BOND-MOMENT INTENSITIES OF A LINEAR SYMMETRIC XY₂ MOLECULE: LIMITS AND SCALING

1. Model and conventions

A neutral molecule Y–X–Y with atomic masses m_X and m_Y has a linear equilibrium geometry with two bonds of length r₀. The vectors R₁ and R₂ run from X to the two Y atoms; their lengths are r₁ and r₂ and their directions e₁ and e₂. The bending angle β is zero for the straight molecule, so e₁·e₂ = −cos β. SI units are used. There are four premises.

(i) The nuclei move in one electronic state, whose dipole moment is the sum of two moments directed along the bonds:

p = μ(r₁, r₂) e₁ + μ(r₂, r₁) e₂.   (1)

The bond moment μ(r, r′) depends on the length r of its own bond and the length r′ of the other, and not on β. It is positive when Y is the positive end. At equilibrium its value is μ₀ and its derivatives are a = ∂μ/∂r and b = ∂μ/∂r′.

(ii) With δr₁ and δr₂ the bond extensions and three positive force constants, the potential is

V = ¼k_s(δr₁ + δr₂)² + ¼k_a(δr₂ − δr₁)² + ½k_β β².   (2)

Neither V nor μ depends on the masses.

(iii) V is kept to second order and p to first order in the displacements. The molecular axis is held fixed during the vibration and averaged over all directions.

(iv) A dilute gas at temperature T absorbs weak light by electric dipole transitions. The intensity A of a band is the integral over wavenumber of ln(I₀/I)/(c_m ℓ), where I₀/I is the ratio of incident to transmitted light, c_m the molar concentration and ℓ the path length. It includes the hot bands and is net of stimulated emission.

2. Results

Under (i) to (iv) the symmetric stretch ν₁ has no intensity. The antisymmetric stretch ν₃ and the bend ν₂, with both components counted, have

A₃ = q∥² KG,   A₂ = 2q⊥² KG,   (3)

K = N_A/(12ε₀c²),   G = 2/m_Y + 4/m_X,   q∥ = a − b,   q⊥ = μ₀/r₀.   (4)

For μ₀ ≠ 0 the regimes are set by a mass ratio and a charge-flux parameter,

x = 2m_Y/m_X,   f = q∥/q⊥ − 1.   (5)

Masses. Both intensities scale as 1/m_Y for x ≪ 1 and as 1/m_X for x ≫ 1, with relative corrections x and 1/x. The crossover is at x = 1.

Charge flux. The ratio A₃/A₂ = ½(1 + f)² is independent of the masses and equals ½ for fixed point charges. The stretch vanishes at f = −1, and the two bands are equally strong at f = −1 ± √2.

Force constants and temperature. These cancel from (3). They decide how a band divides between the transitions from the lowest level of the absorbing mode and those from its excited levels, and the division is even at the temperature given by (16).

Bending amplitude. When (iii) is dropped and the bonds are stiff, the summed intensity of all transitions differs from A₂ + A₃ by a relative amount C⟨β²⟩ in leading order, with C given by (21). For fixed point charges the difference is zero.

3. Proof of the intensity formulas

Take the z axis along the molecule, pointing toward atom 2, and let u₁, u₂ and u_X be the displacement vectors. Define

s = ½(u₁ + u₂) − u_X,   w = u₂ − u₁.

With the centre of mass at rest, the kinetic energy is ½m(ds/dt)² + ¼m_Y(dw/dt)². Here m is the reduced mass of the Y pair against X:

1/m = 1/(2m_Y) + 1/m_X = G/4.

The transverse components of w turn the axis and are held at zero by (iii). To first order, δr₁ + δr₂ = w_z and δr₂ − δr₁ = 2s_z. Also e₁ + e₂ = 2s⊥/r₀, where s⊥ is the transverse part of s, and hence β = 2|s⊥|/r₀. The potential becomes

V = ¼k_s w_z² + k_a s_z² + 2k_β|s⊥|²/r₀².

Neither energy has cross terms, so w_z, s_z and the two components of s⊥ are normal coordinates. The angular frequencies of the last three are

ω₃² = G k_a/2,   ω₂² = G k_β/r₀².   (6)

Along the axis the two bond moments oppose each other, and (1) gives p_z = (a − b)(δr₂ − δr₁). Across the axis it gives p⊥ = μ₀(e₁ + e₂). Therefore

p_z = 2q∥ s_z,   p⊥ = 2q⊥ s⊥.   (7)

The coordinate w_z is absent from (7), so ν₁ has no intensity.

Let i be a lower and j an upper state, with occupation probabilities ρ_i and ρ_j and energy difference ħω_ji. Fermi's golden rule, averaged over orientations, gives their contribution under (iv) as

A_ij = 2(K/ħ) ω_ji |⟨j|p|i⟩|² (ρ_i − ρ_j).   (8)

Each coordinate in (7) is a harmonic oscillator of mass m with a dipole of the form 2qs. Its matrix elements connect neighbouring levels, with |⟨v+1|s|v⟩|² = (v + 1)ħ/(2mω). The step v → v + 1 thus contributes

K q² G (v + 1)(ρ_v − ρ_(v+1)).   (9)

In the sum over v each ρ_v appears with the coefficient (v + 1) − v = 1, and the probabilities add up to 1. Each oscillator therefore carries Kq²G. One axial oscillator with q = q∥ and two transverse oscillators with q = q⊥ give (3).

4. Dimensional analysis

A has the dimension of length per mole. By (8) it is K times a quantity that is quadratic in the dipole and has the dimension charge²/mass. It can therefore be written

A = K (q⊥²/m_Y) Φ,

with Φ dimensionless. The mechanical problem contains eight quantities, m_X, m_Y, r₀, k_s, k_a, k_β, ħ and k_BT, which involve three independent dimensions. Buckingham's theorem leaves five groups:

x,   k_s r₀²/k_β,   k_a r₀²/k_β,   η = ħω₂/k_β,   k_BT/(ħω₂).

The first-order dipole adds a/q⊥ and b/q⊥. Of these seven groups, (3) retains x and the single combination f:

Φ₃ = 2(1 + x)(1 + f)²,   Φ₂ = 4(1 + x).   (10)

Planck's constant and the force constants drop out because the factor ω/ħ in (8) cancels the factor ħ/ω in the squared matrix element. The temperature drops out in the sum over (9).

With charges in units of the elementary charge e and masses in amu, the unit of intensity is

A* = Ke²/amu = 974.9 km/mol.

This equals (π/3)N_A Λ, where Λ = e²/(4πε₀c² amu) = 1.55 × 10⁻¹⁸ m. The length contained in A is thus built from charge, mass and c, without the size of the molecule.

5. The mass ratio

The mass factor has two equivalent forms,

G = (2/m_Y)(1 + x) = (4/m_X)(1 + 1/x).   (11)

For a heavy centre, x ≪ 1, the limit is G = 2/m_Y and the relative correction is x, with no higher terms. For a light centre, x ≫ 1, the limit is G = 4/m_X and the relative correction is 1/x.

The two limits correspond to different moving atoms. In ν₂ and ν₃ the fixed centre of mass requires each Y to move by s/(1 + x) and X by −xs/(1 + x). Atom X then holds the fraction x/(1 + x) of the kinetic energy. Differentiating (11) gives the same fraction and its complement as scaling exponents:

∂ ln A/∂ ln m_X = −x/(1 + x),   ∂ ln A/∂ ln m_Y = −1/(1 + x).

The exponents add up to −1, and they are equal at the crossover x = 1, where m_X = 2m_Y. At fixed total mass M = m_X + 2m_Y,

G = (16/M)[1 + (x − 1)²/(4x)],

so the crossover is also the mass distribution with the weakest bands for given charges.

Replacing both Y atoms by an isotope of mass λm_Y multiplies both intensities by

L = (1/λ + x)/(1 + x),   (12)

where x belongs to the original molecule. The two expansions are

L = 1/λ + (1 − 1/λ)x + O(x²) for x ≪ 1,

L = 1 − (1 − 1/λ)/x + O(1/x²) for x ≫ 1.

At x = 1, L lies midway between its limits 1/λ and 1. Replacing the central atom by an isotope of mass λm_X gives the factor (1 + x/λ)/(1 + x) instead. Since (3) and (6) are both proportional to G, the quotients A₃/ω₃² and A₂/ω₂² are unchanged by either substitution.

6. Charge flux and bond length

Define q(r, r′) = μ(r, r′)/r. The dipole (1) is then that of charges q(r₁, r₂) and q(r₂, r₁) on the Y atoms, with the opposite of their sum on X. At equilibrium q = q⊥, a = q⊥ + r₀ ∂q/∂r and b = r₀ ∂q/∂r′. It follows that

f = (r₀/q⊥)(∂q/∂r − ∂q/∂r′).

The parameter f thus compares the dipole produced by charge moving between the atoms with that produced by moving the equilibrium charges. Bending leaves the bond lengths unchanged to first order, so A₂ contains no flux term. The ratio of the bands and the fraction σ of their sum that belongs to the stretch are

A₃/A₂ = ½(1 + f)²,   σ = (1 + f)²/[(1 + f)² + 2].   (13)

Weak flux, |f| ≪ 1. Fixed point charges have f = 0, so A₃/A₂ = ½ and σ = 1/3: three oscillators of equal strength are divided as one to two. The corrections are

A₃/A₂ = ½ + f + ½f²,   σ = 1/3 + 4f/9 + O(f²).

The leading correction is linear because the flux and the displaced charge add in the transition moment before it is squared.

Strong flux, |f| ≫ 1. This regime is reached when μ₀ tends to zero at fixed q∥. The bend fades as μ₀², and

A₃/A₂ = ½f²(1 + 2/f + 1/f²),   σ = 1 − 2/f² + O(1/f³).

Crossovers. The two contributions to q∥ have equal size at |f| = 1. At f = 1 they add and A₃/A₂ = 2. At f = −1 they cancel and A₃ has a double zero; bond moments of constant magnitude, a = b = 0, are a case of this. The bend is the stronger band for −1 − √2 < f < −1 + √2, and the stretch is stronger outside this interval.

Inversion. Solving (13) gives f = −1 ± √(2A₃/A₂). The values f and −2 − f yield the same ratio, so a ratio of ½ is necessary for fixed charges but not sufficient: f = −2 gives it too. The two intensities determine |q∥| and |q⊥|, and leave both signs and the division of q∥ between a and b open.

Bond length. At fixed q∥ and q⊥, neither band depends on r₀. At fixed q∥ and μ₀, A₂ scales as 1/r₀² while A₃ is constant, and the bands are equal at r₀ = √2 |μ₀/q∥|.

7. Force constants and temperature

For one oscillator the squared transition moment from the lowest level is ħq²G/(2ω). By (6) it scales as the square root of G divided by the force constant. A softer mode therefore has a larger transition moment at a lower frequency, with the same A.

For the temperature dependence put θ = ħω/k_B and y = exp(−θ/T). Let n count the quanta in the absorbing mode, with the states of the other modes summed over. For the stretch, ρ_n = yⁿ(1 − y), and (9) assigns to the step n → n + 1 the share

(n + 1) yⁿ (1 − y)² of A₃.

Level n of the bend has n + 1 states, each with probability yⁿ(1 − y)². For each state the factors v + 1 of the two components add up to n + 2, and stimulated emission supplies a further factor 1 − y. After division by 2 for the two components, the share is

½(n + 1)(n + 2) yⁿ (1 − y)³ of A₂.

With the degeneracy g = 1 for the stretch and g = 2 for the bend, the cold share, that of n = 0 with the other modes in any state, is

F = (1 − y)^(g+1).   (14)

Expanding in y at low temperature and in θ/T at high temperature gives

F = 1 − (g + 1)y + O(y²) for T ≪ θ,

F = (θ/T)^(g+1) [1 − (g + 1)θ/(2T) + O(θ²/T²)] for T ≫ θ.   (15)

The hot bands from excited levels of the same mode, n ≥ 1, carry the remainder 1 − F. They hold half of the intensity at

T½ = θ/[−ln(1 − 2^(−1/(g+1)))],   (16)

which is 0.814 θ for the stretch and 0.634 θ for the bend. Because θ is proportional to the square root of the force constant, a stiff mode at fixed T lies in the first regime of (15) and a soft mode in the second.

8. Bending amplitude

Now drop (iii): the molecule rotates, and (1) and (2) are kept in full. Let S be the sum of (8) over all pairs of states of nuclear motion, which includes rotational, overtone and combination transitions. Collecting the terms that multiply each ρ_i gives

S = 2(K/ħ²) Σ_i ρ_i Σ_j (E_j − E_i)|⟨j|p|i⟩|².

For each Cartesian component p_k, the inner sum is half the expectation value of the double commutator [p_k, [H, p_k]], where H is the nuclear Hamiltonian. The potential commutes with p_k, and the kinetic energy of an atom of mass m_α contributes ħ²|∇_α p_k|²/m_α to the double commutator.

Define the matrices P₁ = ∂p/∂R₁ and P₂ = ∂p/∂R₂. The derivative of p with respect to the position of X is −(P₁ + P₂). With ‖P‖² the sum of the squared elements and ⟨ ⟩ the thermal average,

S = K ⟨(‖P₁‖² + ‖P₂‖²)/m_Y + ‖P₁ + P₂‖²/m_X⟩.   (17)

For fixed charges both matrices are q times the unit matrix. Then S = 3Kq²G = A₂ + A₃ at any amplitude and temperature.

For a general bond moment take the stiff-bond limit, k_s and k_a → ∞ at fixed k_β, in which r₁ = r₂ = r₀ inside the average. Differentiating (1) gives

P₂ = q⊥ 1 + [(a − q⊥)e₂ + b e₁] e₂ᵀ,   (18)

where 1 is the unit matrix and ᵀ the transpose. Exchanging the labels gives P₁. With D = (a − q⊥)² + b² and e₁·e₂ = −cos β,

‖P₁‖² = ‖P₂‖² = q∥² + 2q⊥² + 2ab(1 − cos β),

tr(P₁P₂ᵀ) = ‖P₁‖² − D sin²β.

Inserting these in (17) yields

S = A₂ + A₃ + K[2Gab⟨1 − cos β⟩ − (2D/m_X)⟨sin²β⟩].   (19)

As the amplitude tends to zero, (19) reproduces the sum of the two intensities (3), now with rotation included. Expanding in β and using 2/(Gm_X) = x/[2(1 + x)] gives

S = (A₂ + A₃)[1 + C⟨β²⟩ + O(⟨β⁴⟩)],   (20)

C = {ab − xD/[2(1 + x)]}/(q∥² + 2q⊥²).   (21)

For x → 0 the numerator of C tends to ab, and for x → ∞ to ab − D/2. If the bonds are independent, b = 0, then C is negative or zero and is of order f² at weak flux.

To leading order ⟨β²⟩ is that of the harmonic bend. Its mean potential energy ½k_β⟨β²⟩ is half of the mean energy ħω₂ coth(θ₂/2T) of the two oscillators, with θ₂ = ħω₂/k_B. Hence

⟨β²⟩ = η coth(θ₂/2T),   η = (ħ/r₀)√(G/k_β).   (22)

For T ≪ θ₂ this is η(1 + 2y + …), the zero-point value with its first thermal correction. For T ≫ θ₂ it is (2k_BT/k_β)[1 + θ₂²/(12T²) + …], whose leading term contains neither ħ nor the masses. The two leading terms cross at T = θ₂/2. The premise ⟨β²⟩ ≪ 1 of the expansion (20) therefore requires both η ≪ 1 and 2k_BT ≪ k_β.

9. Numbers for a model of BeH₂

The given masses are 9.012 amu for Be, 1.008 amu for H and 2.014 amu for D, and the temperature is 300 K. The linear symmetric geometry and the following round parameters are assumed:

r₀ = 1.3 Å,   q⊥ = −0.3 e,   a = −0.35 e,   b = 0.05 e,   k_a = 230 N/m,   k_β = 1.2 eV,

with β in radians. The constant k_s enters none of the results, and all values below are those of the model. The parameters give μ₀ = −1.87 debye, q∥ = −0.40 e and f = 0.333.

Quantity | BeH₂ | BeD₂
x | 0.224 | 0.447
G (1/amu) | 2.43 | 1.44
A₃ (km/mol) | 379 | 224
A₂ (km/mol) | 426 | 252
Stretch wavenumber ω₃/2πc (cm⁻¹) | 2177 | 1675
Bend wavenumber ω₂/2πc (cm⁻¹) | 685 | 527
Cold share F of the bend | 0.892 | 0.779
T½ of the bend (K) | 624 | 480
⟨β²⟩ | 0.0763 | 0.0639
C⟨β²⟩, stiff bonds (%) | −0.40 | −0.34

Masses. Both isotopologues lie on the heavy-centre side, x < 1. Treating Be as immobile would lower the BeH₂ intensities by the fraction x/(1 + x), which is 18.3 %. Deuteration multiplies both bands by L = 0.592, which lies between the limit 1/λ = 0.500 and the first-order value 0.612.

The light-centre side is reached by a linear symmetric model with the masses of CO₂, 12 amu for C and 15.995 amu for O, where x = 2.67. A central isotope of 13.003 amu multiplies both of its bands by 0.944, whatever the charges.

Charge flux. The BeH₂ model has A₃/A₂ = 0.889, against the first-order value ½ + f = 0.833. Fixed charges equal to q⊥ would leave A₂ unchanged and give A₃ = 213 km/mol. The bend is the stronger band because f lies below the crossover √2 − 1 = 0.414. The second solution of the inversion, f = −2.33, gives the same two intensities with the opposite sign of q∥.

The stretch intensity A₃ is compared with the bend intensity A₂ in the figure, for BeH₂ and BeD₂, as f is varied at fixed q⊥ = −0.3 e. The bend is constant, while the stretch is a parabola with its zero at f = −1, so f and −2 − f give the same intensities. Deuteration multiplies both bands by L = 0.592 and leaves the crossings at f = −1 ± √2; the model value f = 0.333 lies just inside the interval between them, where the bend is stronger.

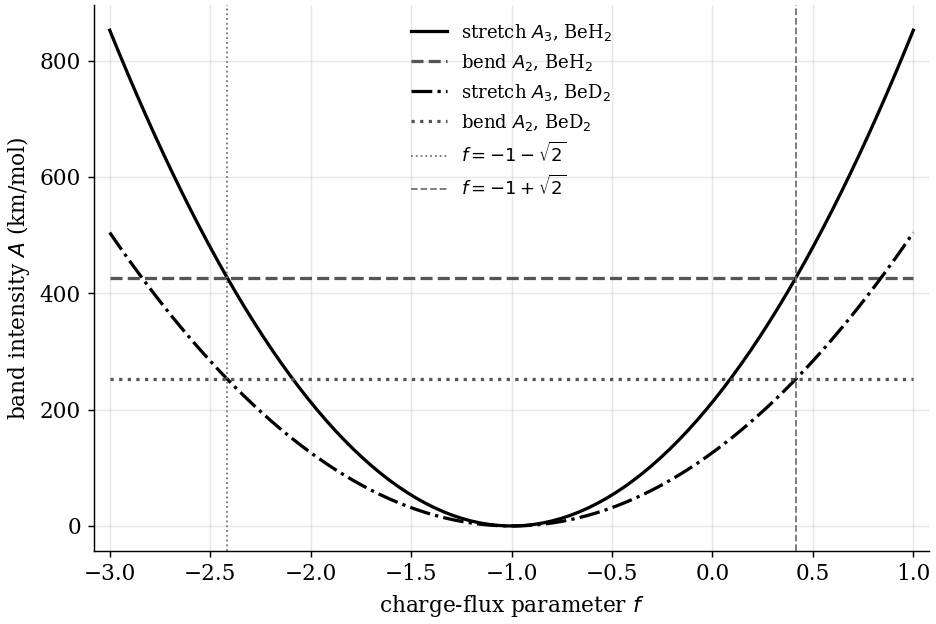

Temperature and amplitude. At 300 K the hot bands from excited levels of the same mode carry 11 % of the BeH₂ bend and a fraction 5.8 × 10⁻⁵ of the stretch, whose T½ is 2550 K. The amplitude crossover θ₂/2 lies at 493 K for BeH₂ and 379 K for BeD₂, so both are on the zero-point side. For BeH₂, η = 0.0707 and C = −0.0528. In the stiff-bond limit the leading amplitude correction lowers the summed intensity by 0.40 % for BeH₂ and 0.34 % for BeD₂.